Velocity ceiling of a DMI-stabilised Néel wall: problem and solution key

PROBLEM

A straight domain wall moves along x in a model W/CoFeB/MgO film whose normal is z. The domain on the left points up (+z), the one on the right down. A uniform field of induction B > 0 acts along +z. The parameters, all assumed and averaged over the film thickness, are:

Saturation magnetisation: Ms = 8 × 10⁵ A/m
Exchange stiffness: A = 1.5 × 10⁻¹¹ J/m
Effective perpendicular anisotropy: K = 2.5 × 10⁵ J/m³
Interfacial DMI constant: |D| = 6 × 10⁻⁴ J/m²
Transverse anisotropy: Kd = 10⁴ J/m³
Gilbert damping: α = 0.02
Landé factor: g = 2

Treat the wall as a rigid profile of width parameter Δ = √(A/K) with a uniform in-plane angle φ, measured from +x. The film is uniform, without pinning, at zero temperature.

(a) Derive the largest steady velocity when DMI dominates the transverse anisotropy (Kd → 0).
(b) Evaluate it, and find the field at which it is reached.
(c) Find the ceiling with the stated Kd, keeping Δ fixed.

SOLUTION

(a) Wall energy

Write m = (sinθ cosφ, sinθ sinφ, cosθ). The energy density is

w = A|∂m/∂x|² + K sin²θ + Kd mx² + D(mz ∂mx/∂x − mx ∂mz/∂x) − Ms B cosθ.

The profile θ = 2 arctan exp[(x − q)/Δ], with q the wall position, obeys ∂θ/∂x = sinθ/Δ. Hence ∫sin²θ dx = 2Δ. For uniform φ the DMI density is D cosφ ∂θ/∂x, which integrates to πD cosφ. The φ-dependent energy per wall area is therefore

σ = πD cosφ + 2Δ Kd cos²φ.

Let ψ be the angle turned from the Néel orientation favoured by DMI (φ = π for D > 0, φ = 0 for D < 0). For either sign of D,

σ = −π|D| cosψ + 2Δ Kd cos²ψ.

Equations of motion

With γ = gμB/ħ > 0 and Beff = −(1/Ms) δw/δm, the Landau–Lifshitz–Gilbert equation is

dm/dt = −γ m × Beff + α m × dm/dt.

Its components along the θ and φ directions give

θ̇ + α sinθ φ̇ = −[γ/(Ms sinθ)] δw/δφ
sinθ φ̇ − α θ̇ = (γ/Ms) δw/δθ.

Insert θ̇ = −q̇ sinθ/Δ. Multiply the first equation by sinθ and the second by ∂θ/∂x, then integrate over x. In the second, the internal energy terms integrate to zero and the field term gives 2Ms B. With φ̇ = ψ̇:

q̇ − αΔ ψ̇ = (γ/2Ms) dσ/dψ   (1)
ψ̇ + α q̇/Δ = γB   (2)

Steady motion

Set ψ̇ = 0 and Kd = 0. Equation (1) becomes

v = [πγ|D|/(2Ms)] sinψ.

Since sinψ ≤ 1, the ceiling is

v_max = πγ|D|/(2Ms), at ψ = π/2.

Neither α nor Δ appears. They enter the field needed, which follows from (2):

Bc = α v_max/(γΔ) = πα|D|/(2MsΔ).

Eliminating q̇ from (1) and (2) gives (1 + α²)ψ̇ = γ(B − Bc sinψ). A wall starting at ψ = 0 thus settles into steady motion for B ≤ Bc. For B > Bc, ψ̇ never vanishes and no steady state exists.

(b) Numbers

γ = gμB/ħ = 1.76 × 10¹¹ rad s⁻¹ T⁻¹

Δ = √[(1.5 × 10⁻¹¹ J/m)/(2.5 × 10⁵ J/m³)] = 7.75 nm

|D|/Ms = (6 × 10⁻⁴ J/m²)/(8 × 10⁵ A/m) = 7.50 × 10⁻¹⁰ T m, because 1 J = 1 T A m².

v_max = (π/2) × (1.76 × 10¹¹ s⁻¹ T⁻¹) × (7.50 × 10⁻¹⁰ T m) = 207 m/s

Bc = 0.02 × (207 m/s) / [(1.76 × 10¹¹ s⁻¹ T⁻¹) × (7.75 × 10⁻⁹ m)] = 0.00304 T

(c) Finite transverse anisotropy

Define κ = 4ΔKd/(π|D|), which is dimensionless. Equation (1) with ψ̇ = 0 now reads

v = v_max f(ψ), f(ψ) = sinψ (1 − κ cosψ).

Here κ = 0.164. As κ < 1, σ has its minimum at ψ = 0, so the wall at rest is Néel. Because |sinψ cosψ| ≤ 1/2, the ceiling differs from v_max by at most κv_max/2; this is the sense in which DMI dominates as κ → 0.

Setting df/dψ = 0 gives 2κ cos²ψ − cosψ − κ = 0. The root between −1 and 1 is

cosψ* = [1 − √(1 + 8κ²)]/(4κ) = −0.156, so ψ* = 99.0°.

The ceiling becomes

v* = v_max sinψ* (1 − κ cosψ*) = 1.013 × 207 m/s = 210 m/s,

which is 1.3 % above the DMI-dominated result.

The two curves of steady velocity against ψ cross at ψ = π/2: transverse anisotropy slows the wall below this angle and speeds it up above, which moves the maximum to ψ* and raises it slightly. One curve is for Kd = 0, the other for Kd = 10⁴ J/m³, both with |D| = 6 × 10⁻⁴ J/m², Ms = 8 × 10⁵ A/m and Δ = 7.75 nm held fixed.

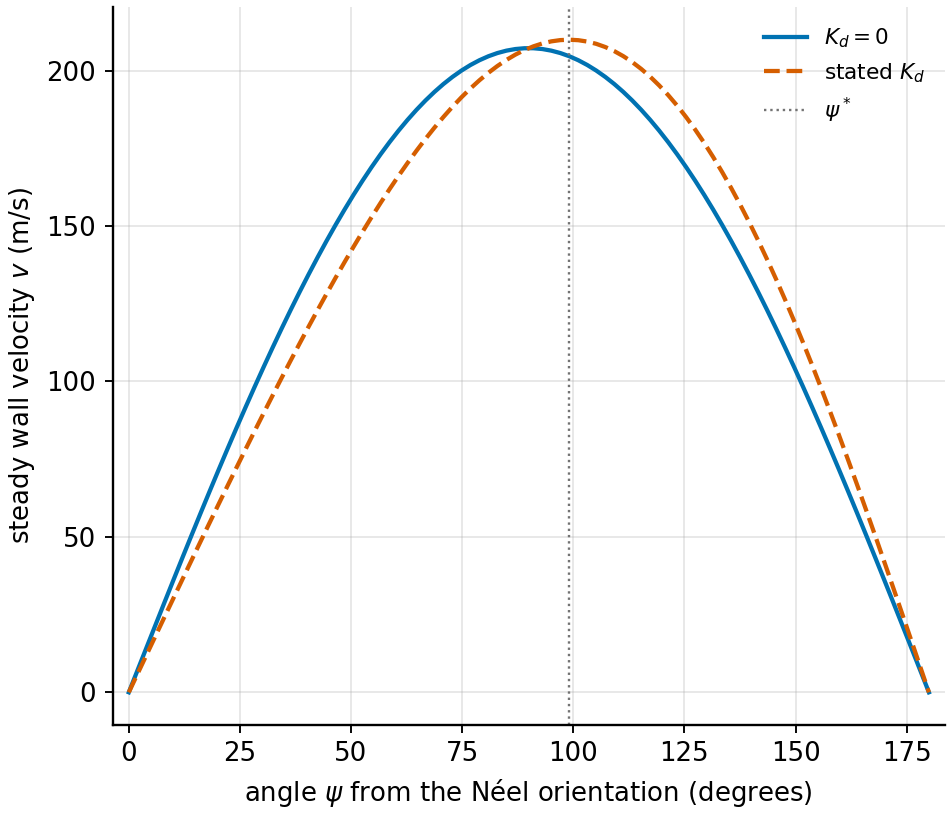

ANSWERS

(a) v_max = πγ|D|/(2Ms)
(b) v_max = 207 m/s, reached at B = 0.00304 T
(c) v* = 210 m/s